# The energy of a sudden push

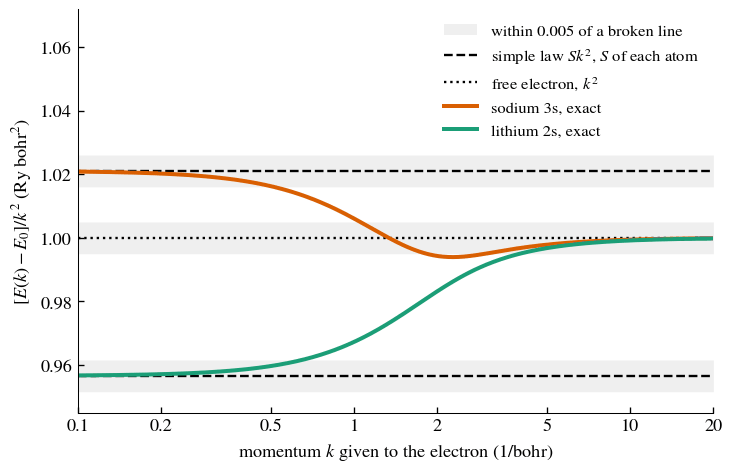

Give the outer electron of an atom a sudden momentum $k$, by multiplying its wave function by $e^{ikz}$. How much does its mean energy $E(k)$ rise above the initial value $E_0$? For a free electron at rest, the rise is $k^2$ (energies in Ry, lengths in bohr). The figure divides the rise by $k^2$, so a quadratic law becomes a horizontal line.

The solid curves are exact for a model with one electron, in which a potential replaces the atomic core. This potential repels $s$ and $p$ waves differently. A weak push mixes a little $p$ wave into the $s$ state, in proportion to $k^2$. The law is then $Sk^2$, where the constant $S$ is the height at which each curve starts on the left.

How far does this law reach? Let us accept an error of $0.005k^2$, the half-width of the grey bands. Follow each curve to the edge of its starting band. One atom leaves first and sets the common limit: **$Sk^2$ serves both atoms up to about $k=0.5$**.

On the right, the free-electron law takes over. Sodium enters the middle band early, but there the changes in $s$ and $p$ repulsion nearly cancel, and the curve dips out again below. Lithium enters last, so **$k^2$ serves both atoms from about $k=4$**.

The energy error behaves differently from the curve. Where lithium enters the middle band, it is

$$0.005\times4^2=0.08\ \text{Ry},$$

about 1 eV. Beyond this point it hardly changes. The strong push has spread the wave near the core over many angular momenta, and lithium's extra repulsion, which acts only on $s$ waves, is almost entirely lost. No more than that can be lost, so the curve approaches the dotted line as $0.08/k^2$. The free-electron law becomes good because $k^2$ grows, while its error in Ry stays.